\section*{The statement and its conventions}

\paragraph{The crystal.} Take a one-dimensional crystal of $N$ cells of length $a$ with periodic boundary conditions; the limit $q\to0$ is taken after $N\to\infty$. Atom $\kappa$ of cell $j$ has mass $M_\kappa$, rest position $X_{j\kappa}=ja+\tau_\kappa$ and displacement $\xi_{j\kappa}$ along the axis. The mass of a cell is $M=\sum_\kappa M_\kappa$. The Bloch states $\psi_{nk}=N^{-1/2}e^{ikx}u_{nk}(x)$ have energies $\varepsilon_{nk}$, and the periodic parts $u_{nk}$ are normalised in one cell. Spin is conserved and its label is dropped.

\paragraph{Where the factors of $N$ sit.} Phonon branch $\nu$ has frequency $\omega_{q\nu}$ and an eigenvector with $\sum_\kappa|e_{\kappa\nu}(q)|^2=1$ and $e_{\kappa\nu}(-q)=e_{\kappa\nu}(q)^*$. In this mode an atom moves in proportion to $M_\kappa^{-1/2}e_{\kappa\nu}e^{iqX_{j\kappa}}$. With electron operators $c$ and phonon operators $b$, the vertex $g$ and the zero-point length $\ell$ are defined by
\begin{equation}\label{def}
H_{\rm ep}=\frac1{\sqrt N}\sum_{mn\nu kq}g_{mn\nu}(k,q)\,c^\dagger_{m,k+q}c_{nk}\,(b_{q\nu}+b^\dagger_{-q\nu}),\qquad \ell=\sqrt{\frac{\hbar}{2M\omega_{q\nu}}}.
\end{equation}
Mode labels are dropped where one mode is meant.

\paragraph{What is to be shown.} Let $\partial_{q\kappa}v$ be the cell-periodic part of the change in the self-consistent potential, per unit amplitude of a wave $e^{iqX_{j\kappa}}$ on sublattice $\kappa$. The first claim is
\begin{equation}\label{vertex}
g_{mn\nu}(k,q)=\sum_\kappa\sqrt{\frac{\hbar}{2M_\kappa\omega_{q\nu}}}\;e_{\kappa\nu}(q)\,\langle u_{m,k+q}|\partial_{q\kappa}v|u_{nk}\rangle .
\end{equation}
Next stretch the cell to $(1+\eta)a$ and let its atoms relax to zero force. The deformation potential is $D=d\varepsilon_{nk}/d\eta$ at $\eta=0$, with the product of wave number and cell length held fixed. The second claim is that, at an extremum of a nondegenerate band, the acoustic branch with sound speed $v_s$ has
\begin{equation}\label{ac}
|g_{nn}|^2=\frac{\hbar D^2|q|}{2Mv_s}+O(q^2).
\end{equation}
Finally freeze a zone-centre optical mode with real eigenvector and amplitude $\xi$. The third claim is that a nondegenerate level shifts as follows:
\begin{equation}\label{frozen}
\xi_{j\kappa}=\xi\sqrt{M/M_\kappa}\,e_\kappa\quad\Longrightarrow\quad\delta\varepsilon_{nk}=g_{nn}(k,0)\,\frac{\xi}{\ell}+O(\xi^2).
\end{equation}

\section*{First route: linear response and commutators}

\paragraph{Which derivative is meant.} An electron of mass $m_e$ has the Hamiltonian $H=p^2/2m_e+V(x;\{X\})$, where the local potential $V$ is self-consistent for each set of atomic positions. Its change is $\delta V=\delta V_{\rm ion}+\mathcal K\,\delta n$, with $\mathcal K$ the Hartree and exchange-correlation kernel. The density responds as $\delta n=\mathcal P\,\delta V$, with $\mathcal P$ the static independent-electron response. Hence $\delta V=(1-\mathcal K\mathcal P)^{-1}\delta V_{\rm ion}$, and the total derivative
\begin{equation}
f_\kappa(x-X_{j\kappa})=\frac{\partial V(x)}{\partial X_{j\kappa}}
\end{equation}
contains the screening. Lattice periodicity makes it the same function in every cell. We assume that $f_\kappa$ and the interatomic force constants decay exponentially with distance.

\paragraph{From displacements to the vertex.} The normal-mode expansion of the harmonic lattice is
\begin{equation}
\xi_{j\kappa}=\frac1{\sqrt N}\sum_{q\nu}\sqrt{\frac{\hbar}{2M_\kappa\omega_{q\nu}}}\,e_{\kappa\nu}(q)\,e^{iqX_{j\kappa}}(b_{q\nu}+b^\dagger_{-q\nu}).
\end{equation}
Insert it in $\delta V=\sum_{j\kappa}\xi_{j\kappa}f_\kappa$. The sum over cells gives $e^{iqx}\partial_{q\kappa}v$, where
\begin{equation}\label{dv}
\partial_{q\kappa}v(x)=\sum_je^{-iq(x-X_{j\kappa})}f_\kappa(x-X_{j\kappa}).
\end{equation}
A shift of $x$ by $a$ relabels the terms, so this function is periodic. The perturbation therefore takes $k$ to $k+q$, modulo a reciprocal lattice vector. Its matrix element is a sum of $N$ equal cell integrals, which cancels the $1/N$ from the two Bloch states. Comparison with \eqref{def} gives \eqref{vertex}.

\paragraph{What a rigid translation says.} Moving all atoms and the point $x$ by the same distance leaves $V$ unchanged. Differentiating this statement gives $\sum_{j\kappa}f_\kappa=-\partial_xV=(i/\hbar)[H,p]$. Between Bloch states of equal $k$, with $p_{mn}=\langle\psi_{mk}|p|\psi_{nk}\rangle$,
\begin{equation}\label{sum}
\sum_\kappa\langle u_{mk}|\partial_{0\kappa}v|u_{nk}\rangle=\frac i\hbar(\varepsilon_{mk}-\varepsilon_{nk})\,p_{mn}.
\end{equation}
The right side vanishes for $m=n$. This zero does not yet determine the acoustic vertex, because the factor $\ell$ diverges as $|q|^{-1/2}$. We need the term linear in $q$, and it comes from the phonon eigenvector, from the phase in \eqref{dv} and from the final electron state.

\paragraph{The eigenvector carries the relaxation.} The force constants $\Phi$ are real and symmetric, and each row sums to zero. The amplitudes $y_\kappa=e_\kappa/\sqrt{M_\kappa}$ obey
\begin{equation}
M_\kappa\omega^2y_\kappa=\sum_{j'\kappa'}\Phi_{0\kappa,j'\kappa'}\,e^{iq(X_{j'\kappa'}-X_{0\kappa})}y_{\kappa'}.
\end{equation}
Assume that the translation is the single mode of zero frequency at $q=0$ and that $v_s>0$. Its branch is then analytic in $q$, with $\omega^2=v_s^2q^2+O(q^4)$ because $\omega^2$ is even. Put $y_\kappa=M^{-1/2}[1+iqz_\kappa+O(q^2)]$. The terms of first order require
\begin{equation}
\sum_{j'\kappa'}\Phi_{0\kappa,j'\kappa'}\,(X_{j'\kappa'}-X_{0\kappa}+z_{\kappa'})=0.
\end{equation}
This is also the condition that the static displacements $\eta(X_{j\kappa}+z_\kappa)$ leave no force on any atom. The real lengths $z_\kappa$ are thus the internal relaxation per unit strain. A common constant in them changes the phase of the mode, and we fix it by $\sum_\kappa M_\kappa z_\kappa=0$.

\paragraph{The long wave to first order.} Write the acoustic vertex as $g_{nn}=\ell\,\langle\psi_{n,k+q}|W_q|\psi_{nk}\rangle$. Expanding the eigenvector and the phase in \eqref{dv} gives
\begin{equation}\label{W}
W_q=e^{iqx}\left[-\partial_xV+iqS(x)+O(q^2)\right],\qquad S=\sum_{j\kappa}(X_{j\kappa}+z_\kappa-x)\,f_\kappa(x-X_{j\kappa}).
\end{equation}
The decay of $f_\kappa$ makes $S$ finite, and $S$ has the period of the lattice.

\paragraph{Where the strain derivative enters.} In the stretched and relaxed crystal, measure positions in units that stretch with the cell, so that the period remains $a$. The potential at the point $(1+\eta)x$ changes by $\eta[x\,\partial_xV+\sum(X_{j\kappa}+z_\kappa)f_\kappa]$, which equals $\eta S$ by the translation identity. The kinetic energy acquires the factor $(1+\eta)^{-2}$. The Bloch boundary condition is now independent of $\eta$, so the Hellmann--Feynman theorem for a nondegenerate level gives
\begin{equation}\label{D}
D=\langle\psi_{nk}|\,S-p^2/m_e\,|\psi_{nk}\rangle .
\end{equation}

\paragraph{How a kinetic term gets into the vertex.} Equation \eqref{D} contains $p^2$, whereas \eqref{W} is a potential. To connect them, use the generator of a modulated translation, $G_q=\frac12(pe^{iqx}+e^{iqx}p)$. Since $pe^{iqx}=e^{iqx}(p+\hbar q)$, its commutators are $(i/\hbar)[V,G_q]=-e^{iqx}\partial_xV$ and $(i/\hbar)[p^2/2m_e,G_q]=(iq/m_e)e^{iqx}(p+\hbar q/2)^2$. Their sum yields
\begin{equation}\label{comm}
-e^{iqx}\partial_xV=\frac i\hbar[H,G_q]-\frac{iq}{m_e}\,e^{iqx}\left(p+\frac{\hbar q}2\right)^2 .
\end{equation}
At $q=0$ this is the identity behind \eqref{sum}. At first order in $q$ its last term joins $iqS$ to form $iqD$.

\paragraph{The commutator leaves a remainder.} Choose the phases of the Bloch states to be smooth in $k$, and let $v_{nk}=\hbar^{-1}d\varepsilon_{nk}/dk$ be the band velocity. The matrix element of $(i/\hbar)[H,G_q]$ is $(i/\hbar)(\varepsilon_{n,k+q}-\varepsilon_{nk})$ times that of $G_q$. The energy difference is $\hbar v_{nk}q+O(q^2)$. The element of $G_q$ tends to $p_{nn}$, which equals $m_ev_{nk}$ by the Hellmann--Feynman theorem applied to $k$. Altogether
\begin{equation}\label{lab}
g_{nn}=iq\ell\,\left[D+m_ev_{nk}^2+O(q)\right].
\end{equation}
For free electrons \eqref{D} gives $D=-m_ev_{nk}^2$, so the leading term vanishes, as it must when $V=0$. At a band extremum $v_{nk}=0$ instead. There $q^2\ell^2=\hbar|q|/(2Mv_s)+O(|q|^3)$ turns \eqref{lab} into \eqref{ac}.

\paragraph{The frozen mode and its mass.} The pattern in \eqref{frozen} changes the potential by $\xi\sum_\kappa\sqrt{M/M_\kappa}\,e_\kappa\partial_{0\kappa}v$. By \eqref{vertex} its expectation value is $g_{nn}\xi/\ell$, and first-order perturbation theory proves \eqref{frozen}. Replacing $M$ by another reference mass, both in the pattern and in $\ell$, rescales $\xi$ and $\ell$ alike for the same atomic displacements. The ratio $\xi/\ell$ is therefore independent of that choice.

\paragraph{Optical vertices inside $D$.} The condition $\sum M_\kappa z_\kappa=0$ makes $\sqrt{M_\kappa}z_\kappa$ orthogonal to the translation. We can thus expand $z_\kappa=\sum_\nu\zeta_\nu\sqrt{M/M_\kappa}\,e_{\kappa\nu}(0)$ in the optical modes. Let $D_{\rm cl}$ be the clamped value of \eqref{D}, obtained with $z_\kappa=0$. Since $S$ is linear in $z_\kappa$,
\begin{equation}\label{split}
D=D_{\rm cl}+\sum_{\nu\ \rm optical}\zeta_\nu\,\frac{g_{nn\nu}(k,0)}{\ell_\nu}.
\end{equation}

\section*{Second route: counting bonds and solving for the spectrum}

\paragraph{The chain.} Model a one-dimensional semiconducting channel by a dimerised Su--Schrieffer--Heeger chain. Each cell holds atoms $A$ and $B$ of mass $M/2$, with one orbital each and zero on-site energy. Bond 1 joins $A_j$ to $B_j$, and bond 2 joins $B_j$ to $A_{j+1}$. Bond $i$ has rest length $d_i$, spring constant $K_i$ and Hamiltonian element $-t_i$, with $d_1+d_2=a$ and $t_1>t_2>0$. A stretch $\delta d$ of either bond changes its hopping by $t'\delta d$, where $t'$ is the hopping derivative. We compute the vertex and the levels of the distorted chain separately, and then compare them.

\paragraph{The bands.} Give both orbitals of cell $j$ the Bloch phase $e^{ikja}$, and define $t_1+t_2e^{ika}=E_ke^{i\theta_k}$ with $E_k>0$. The amplitudes obey $\varepsilon A=-E_ke^{-i\theta_k}B$ and $\varepsilon B=-E_ke^{i\theta_k}A$. For $\sigma=\pm1$ the solutions are
\begin{equation}\label{bands}
\varepsilon_{\sigma k}=\sigma E_k,\quad E_k=\sqrt{t_1^2+t_2^2+2t_1t_2\cos ka},\quad u_{\sigma k}=\frac1{\sqrt2}\begin{pmatrix}1\\-\sigma e^{i\theta_k}\end{pmatrix}.
\end{equation}
The conduction band has its minimum $t_1-t_2$ at $k=\pi/a$, where $\theta_k=0$. Differentiating the square root gives
\begin{equation}\label{dE}
\frac{\partial E_k}{\partial t_1}=\frac{t_1+t_2\cos ka}{E_k}=\cos\theta_k,\qquad\frac{\partial E_k}{\partial t_2}=\frac{t_2+t_1\cos ka}{E_k}=\cos(ka-\theta_k).
\end{equation}

\paragraph{The phonons.} A wave $\xi_{j\kappa}=w_\kappa e^{iqja}$ stretches the two bonds of cell $j$ by $s_1e^{iqja}$ and $s_2e^{iqja}$, where $s_1=w_B-w_A$ and $s_2=w_Ae^{iqa}-w_B$. Newton's equations read
\begin{equation}
\tfrac12M\omega^2w_A=K_2s_2e^{-iqa}-K_1s_1,\qquad\tfrac12M\omega^2w_B=K_1s_1-K_2s_2 .
\end{equation}
Define $K_1+K_2e^{iqa}=Re^{i\chi}$ with $R>0$ and $\chi=0$ at $q=0$. Then
\begin{equation}\label{ph}
\omega^2=\frac2M(K_1+K_2\mp R),\qquad w_B=\pm e^{i\chi}w_A,
\end{equation}
where the upper sign belongs to the acoustic branch. Expanding in $q$ gives
\begin{equation}\label{vs}
v_s=a\sqrt{\frac{K_1K_2}{M(K_1+K_2)}},\qquad\chi=\lambda qa+O(q^3),\qquad\lambda=\frac{K_2}{K_1+K_2}.
\end{equation}

\paragraph{The amplitude of one quantum.} Consider the real wave $N^{-1/2}(\beta w_\kappa e^{iqja}+{\rm c.c.})$ with $\beta\propto e^{-i\omega t}$. Its mean kinetic energy is $\omega^2|\beta|^2\sum_\kappa M_\kappa|w_\kappa|^2$, and its total energy is twice that. The amplitude $\beta$ becomes the operator $b$ when this energy is written as $\hbar\omega|\beta|^2$. Hence $\sum_\kappa M_\kappa|w_\kappa|^2=\hbar/2\omega$. This means $w_\kappa=\sqrt{\hbar/2M_\kappa\omega}\,e_\kappa e^{iq\tau_\kappa}$ with a normalised eigenvector, and by \eqref{ph} $|w_A|=|w_B|=\ell$.

\paragraph{The vertex, bond by bond.} Each stretched bond transfers the electron in both directions, and the sum over cells selects the final wave number $k+q$. Bond 2 reaches into the next cell. It therefore contributes the phase $e^{ika}$ when the electron starts on $A_{j+1}$, and $e^{-i(k+q)a}$ when it ends there. In the basis $(A,B)$ the perturbation is
\begin{equation}
\Delta=-t'\begin{pmatrix}0&s_1+s_2e^{-i(k+q)a}\\s_1+s_2e^{ika}&0\end{pmatrix},
\end{equation}
and the vertex from band $\sigma$ to band $\rho$ is $u_{\rho,k+q}^\dagger\Delta\,u_{\sigma k}$. The matrix $\Delta$ is linear in $w_A$ and $w_B$. The coefficient of $w_\kappa$, multiplied by $e^{iq\tau_\kappa}$, is the change of the Hamiltonian per unit wave $e^{iqX_{j\kappa}}$ on sublattice $\kappa$, which is the chain's $\partial_{q\kappa}v$. With the amplitudes just found, this is \eqref{vertex}. Written out,
\begin{equation}\label{gc}
g=\frac{t'}2\left[\sigma e^{i\theta_k}\left(s_1+s_2e^{-i(k+q)a}\right)+\rho\,e^{-i\theta_{k+q}}\left(s_1+s_2e^{ika}\right)\right].
\end{equation}

\paragraph{The long wave.} On the acoustic branch take $w_A=\ell$. Then $s_1=\ell(e^{i\chi}-1)\simeq iq\ell a\lambda$ and $s_2=\ell(e^{iqa}-e^{i\chi})\simeq iq\ell a(1-\lambda)$. Both stretches already carry a factor $q$, so $q$ can be set to zero in the phases of \eqref{gc}. For $\rho=\sigma$,
\begin{equation}\label{gl}
g=iq\ell\left\{\sigma t'a\left[\lambda\cos\theta_k+(1-\lambda)\cos(ka-\theta_k)\right]+O(q)\right\}.
\end{equation}

\paragraph{The static stretch.} Now pull the chain uniformly. Zero force on each atom requires equal tension in the two bonds, $K_1\delta d_1=K_2\delta d_2$, while $\delta d_1+\delta d_2=\eta a$. Thus $\delta d_1=\lambda\eta a$ and $\delta d_2=(1-\lambda)\eta a$. The stretched chain is periodic, so its levels follow from \eqref{bands} with the new hoppings. By \eqref{dE},
\begin{equation}\label{Dc}
D=\sigma t'a\left[\lambda\cos\theta_k+(1-\lambda)\cos(ka-\theta_k)\right].
\end{equation}
This is the coefficient in \eqref{gl}. Hence $g=iq\ell[D+O(q)]$, and \eqref{ac} follows, here at every $k$. At the conduction minimum
\begin{equation}\label{edge}
D=t'a\,\frac{K_2-K_1}{K_1+K_2}.
\end{equation}
It vanishes for equal springs, since both bonds then stretch alike and $t_1-t_2$ is unchanged.

\paragraph{The frozen optical mode.} At $q=0$ the optical branch has $\omega_o^2=4(K_1+K_2)/M$ and $w_B=-w_A=\ell_o$, so $s_1=-s_2=2\ell_o$. Equation \eqref{gc} gives
\begin{equation}
g_o=2\sigma t'\ell_o\left[\cos\theta_k-\cos(ka-\theta_k)\right].
\end{equation}
The pattern in \eqref{frozen} moves $B$ by $\xi$ and $A$ by $-\xi$. The hoppings become $t_1+2t'\xi$ and $t_2-2t'\xi$, and \eqref{dE} gives the level shift $g_o\xi/\ell_o$, which proves \eqref{frozen}. At the conduction minimum $g_o=4t'\ell_o$. The level there is $t_1-t_2+4t'\xi$, linear in $\xi$ as long as it stays positive.

\paragraph{Sizes in a model.} Assume $a=2.5$~\AA, $d_1=1.2$~\AA, $M=24$~amu, $t_1=2.8$~eV, $t_2=2.2$~eV, $t'=-4$~eV/\AA, $K_1=50$~eV/\AA$^2$ and $K_2=30$~eV/\AA$^2$. This model has $v_s=21.7$~km/s, $\hbar\omega_o=236$~meV and $\ell_o=0.0192$~\AA. At its conduction minimum $g_o=-307$~meV and $D=2.50$~eV.

A clamped stretch, $\delta d_i=\eta d_i$, would give $D_{\rm cl}=t'(d_1-d_2)=0.400$~eV. The relaxation adds $2\zeta\eta$ to bond 1, with $\zeta=(\lambda a-d_1)/2$, and contributes $\zeta g_o/\ell_o=2.10$~eV. The two parts add up to $D$, as in \eqref{split}, and in this model the relaxation is the larger one.

\paragraph{Reading a finite-$q$ vertex from eigenvalues.} On a ring with odd $N\ge5$ and $q=2\pi/Na$, the two lowest conduction states lie at $k=\pi/a-q/2$ and $k+q$. They are degenerate, and $\theta_{k+q}=-\theta_k$. Equation \eqref{gc} reduces to $g=t'e^{i\theta_k}(s_1-s_2e^{-iqa/2})$, so on the acoustic branch
\begin{equation}\label{shell}
|g|=2\ell\,|t'|\left|\sin\frac\chi2-\sin\frac{qa-\chi}2\right| .
\end{equation}
The frozen wave $\xi_{j\kappa}=\beta w_\kappa e^{iqja}+{\rm c.c.}$, with small real $\beta$, splits this pair by $2\beta|g|$ to first order. The table compares \eqref{shell} with the splitting found by diagonalising the distorted ring at $\beta=0.001$, and with the square root of the leading term of \eqref{ac}. Energies are in meV.
\begin{center}
\begin{tabular}{ccccc}
$N$ & $qa$ & $|g|$ from \eqref{shell} & splitting$/2\beta$ & $|g|$ from \eqref{ac}\\ \hline
5 & 1.26 & 48.02 & 48.02 & 43.76\\
9 & 0.698 & 33.49 & 33.49 & 32.62\\
15 & 0.419 & 25.50 & 25.50 & 25.27
\end{tabular}
\end{center}
The splitting reproduces the vertex, and the relative distance from the long-wave law shrinks with $q$.

A common rise as $\sqrt q$ joins the two curves at small $qa$, where the full vertex \eqref{shell} and the long-wave law from \eqref{ac} are plotted for the model parameters above, with $k=\pi/a-q/2$. At shorter wavelengths the full vertex lies higher, by 0.94\% at $qa=0.419$ and by 9.7\% at $qa=1.26$. The points, obtained from the splittings of the three rings, follow the full vertex.

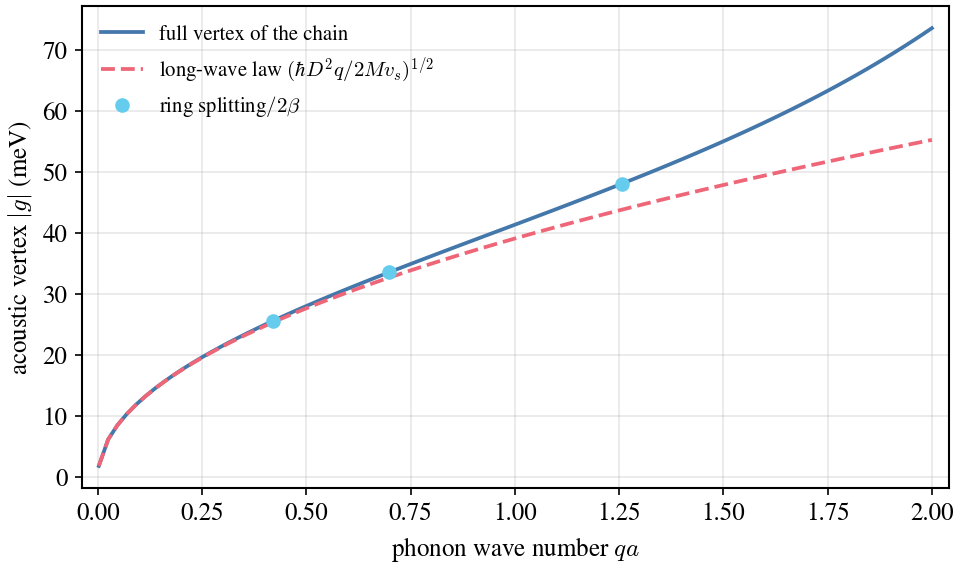

\section*{What each route assumes}

\paragraph{Both routes.} The lattice is harmonic and stable. The electron Hamiltonian is a function of the instantaneous atomic positions, and the vertex is its term linear in the displacements. The band in \eqref{ac} and \eqref{frozen} is nondegenerate at the chosen $k$. The derivative $D$ includes the relaxation inside the cell.

\paragraph{The first route.} The number of atoms in the cell and the shape of $V$ are arbitrary. The potential is local and statically screened, and the kinetic energy is $p^2/2m_e$; locality and this kinetic energy enter \eqref{D}, \eqref{comm} and $p_{nn}=m_ev_{nk}$. The exponential decay of $f_\kappa$ and $\Phi$ justifies the expansions in $q$. The electron states are those of the crystal at rest. The step from \eqref{lab} to \eqref{ac} uses $v_{nk}=0$.

\paragraph{The second route.} There is one orthonormal orbital per site, and it moves with its atom. On-site energies are fixed, and the nearest-neighbour hoppings are linear in the bond lengths. The parameters $t'$, $K_1$ and $K_2$ are taken to include all screening, and the dimerised geometry is taken as the equilibrium. The inequality $t_1>t_2>0$ keeps $E_k$ positive and $\theta_k$ smooth. Translation invariance is built in through the bond lengths, and no momentum operator is used.

\paragraph{Why the routes differ away from a band extremum.} A rigid translation has $s_1=s_2=0$, so the chain's perturbation vanishes between bands too, whereas \eqref{sum} leaves $(\varepsilon_{mk}-\varepsilon_{nk})p_{mn}$. Likewise \eqref{gl} lacks the term $m_ev_{nk}^2$ of \eqref{lab}. Both differences come from letting the basis move with the atoms. To do the same in the first route, take a frozen wave $\delta V=\beta\ell W_q+{\rm h.c.}$, and put $G=\beta\ell G_q+{\rm h.c.}$ and $U=e^{-iG/\hbar}$. To first order in $\beta$,
\begin{equation}
U^\dagger(H+\delta V)\,U=H+\delta V-\frac i\hbar[H,G].
\end{equation}
The last term cancels the commutator in \eqref{comm}, and the intraband vertex becomes $iq\ell[D+O(q)]$ at every $k$, as in the chain. The cancelled matrix element is proportional to the energy difference of the two states. Between states of equal energy the fixed and the moving basis therefore give the same vertex and the same first-order splitting.